# Constant thickness offset in linear-parabolic fits

A constant offset $d$ in every thickness reading, the initial one included, leaves the parabolic constant $B$ unchanged and turns $A$ into $A-2d$. This page derives the result and its limits.

## Premises and derivation

The true oxide thickness $x$ obeys, from $x=x_i$ at $t=0$,

$$x^2-x_i^2+A(x-x_i)=Bt,\qquad A,B>0.$$

The linear constant is $B/A$. Each reading is $y=x+d$, so $d>0$ means "read too thick". The contamination enters the readings and not the growth law. Substituting $x=y-d$ gives $x-x_i=y-y_i$ and $x^2-x_i^2=y^2-y_i^2-2d(y-y_i)$, hence

$$y^2-y_i^2+A'(y-y_i)=Bt,\qquad A'=A-2d.$$

The form is the same, so the fit remains exact. It is also unique: dividing by $B(y-y_i)$ gives

$$\frac{t}{y-y_i}=\frac{y+y_i+A'}{B},$$

a straight line in $y+y_i$. Two readings at different times $t>0$ fix its slope $1/B$ and its intercept $A'/B$. The apparent linear constant is $B/(A-2d)$.

## Dimensional analysis

$A$, $d$ and $x_i$ are lengths, and $B$ is a length squared per time. No other parameter can cancel the time in $B$, so $A'/A$ can depend on $d/A$ and $x_i/A$ alone. The derivation removes $x_i/A$. With $\delta=d/A$,

$$\frac{A'}{A}=1-2\delta,\qquad \frac{B/A'}{B/A}=\frac{1}{1-2\delta}.$$

The relative error of the linear constant is therefore independent of $B$, $t$ and $x_i$.

## Small and large offset

| Regime | Apparent linear constant |
|---|---|
| $d\ll A/2$ | $\frac{B}{A}\left(1+2\delta+4\delta^2+\dots\right)$ |
| $d=A/4$ | $2B/A$ |
| $d\to A/2$ | diverges as $B/(A-2d)$ |
| $d\gg A/2$ | $-\frac{B}{2d}\left(1+\frac{A}{2d}+\dots\right)$ |

The first and last rows are geometric series in $2d/A$ and $A/(2d)$. They also give the limits of large and small $A$ at fixed $d$.

The ratio of the apparent to the true linear constant is plotted against $\delta=d/A$, together with its small-offset series cut after the first and the second order. Both truncated series fall below the full result, and the gap widens as the offset grows. At $d=A/4$, where the full ratio is 2, the first-order series gives only 1.5.

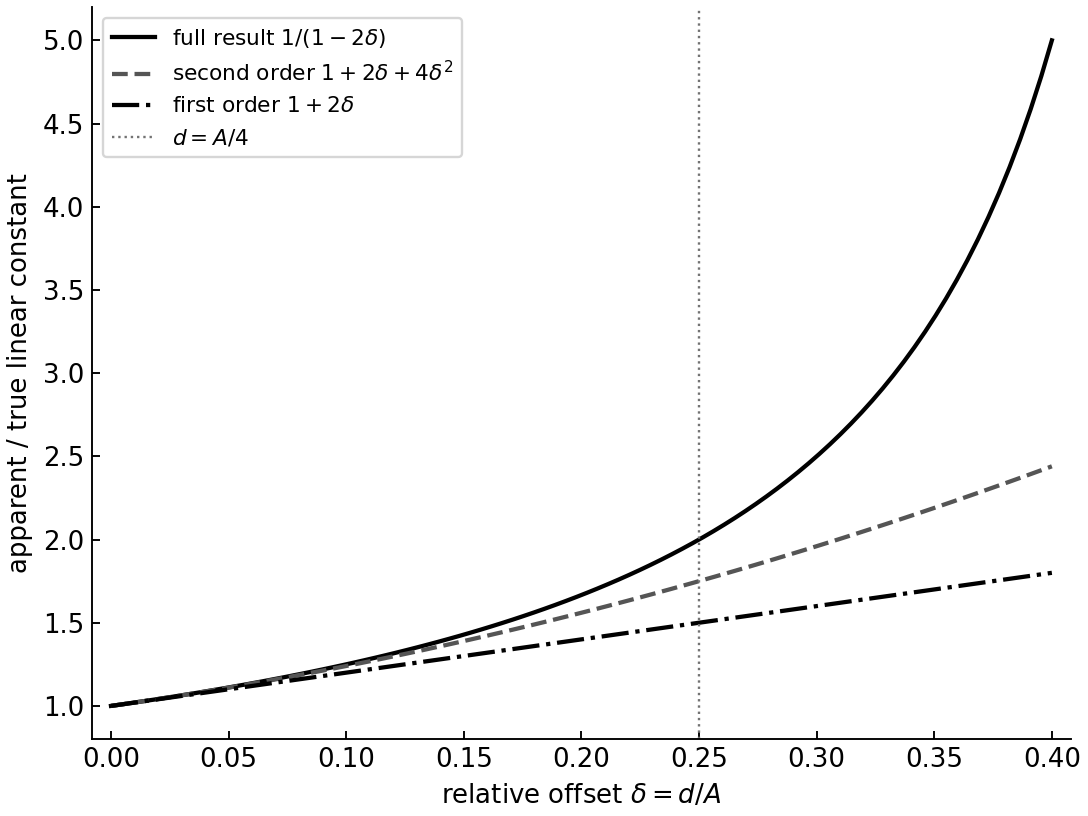

The crossover is at $d=A/2$, where the readings follow the purely parabolic law $y^2-y_i^2=Bt$. Beyond it the apparent linear constant is negative, yet the growth rate stays positive, because

$$\frac{dy}{dt}=\frac{B}{A'+2y}=\frac{B}{A+2x}.$$

A relative excess $p$ in the linear constant requires $2\delta/(1-2\delta)=p$, that is, $d_p=pA/[2(1+p)]$.

## Short and long times

Let $S=A+2x_i=A'+2y_i$, which the offset leaves unchanged. Solving the quadratic for the grown thickness gives

$$x-x_i=y-y_i=-\frac S2+\sqrt{\frac{S^2}{4}+Bt}.$$

The two terms under the root are equal at $t_c=S^2/(4B)$.

- **$t\ll t_c$:** $y-y_i=\dfrac{Bt}{S}-\dfrac{B^2t^2}{S^3}+\dots$ The offset cancels from the growth.
- **$t\gg t_c$:** $y=\sqrt{Bt}-\dfrac{A'}{2}+\dfrac{S^2}{8\sqrt{Bt}}+\dots$ The offset sits in the constant term, and the leading term still gives $B$.

At fixed $t$, small $B$ gives the first regime and large $B$ the second, with the crossover at $B=S^2/(4t)$.

## Small and large initial thickness

Expanding $S^2$ gives $t_c=(A^2+4Ax_i+4x_i^2)/(4B)$. For $x_i\ll A/2$ this is $\frac{A^2}{4B}(1+4x_i/A+\dots)$; for $x_i\gg A/2$ it is $\frac{x_i^2}{B}(1+A/x_i+\dots)$. The crossover is at $x_i=A/2$.

In the form $x^2+Ax=B(t+\tau)$, the time shift is $\tau=x_i(x_i+A)/B$. The readings give instead

$$\tau'=\tau+\frac{d(A-d)}{B}.$$

The added term does not depend on $x_i$. For $0<d<A$ it equals $\tau$ at

$$x_i^*=\tfrac12\left[\sqrt{A^2+4d(A-d)}-A\right]=d\left(1-\frac{2d}{A}+\dots\right).$$

Below $x_i^*$ the offset contributes more to $\tau'$ than the initial oxide does.

## Numbers for dry oxidation at 1000 °C

Organic contamination adds $d=$ 1 nm to every reading. The model uses assumed values $A=$ 160 nm, $B=$ 3.3 nm²/s and $x_i=$ 20 nm, so the results belong to this model.

| Quantity | Value |
|---|---|
| $A'$ | 158 nm |
| True $B/A$ | 0.0206 nm/s |
| Apparent $B/A'$ | 0.0209 nm/s |
| Relative excess of $B/A'$ | 1.27 % |
| First-order estimate $2d/A$ | 1.25 % |
| $d_p$ for $p=$ 0.1 | 7.27 nm |
| Offset at which $A'=0$ | 80 nm |
| $t_c$ | 3030 s |
| $\tau$ | 1090 s |
| $\tau'-\tau$ | 48.2 s |
| $x_i^*$ | 0.988 nm |

As a check, the model gives readings of 68.919 nm at 3600 s and 279.887 nm at 36000 s, with $y_i=$ 21 nm. The straight line through these two readings returns $A'=$ 158 nm and $B=$ 3.30 nm²/s. Adding $2d$ to the fitted $A'$ restores $A$.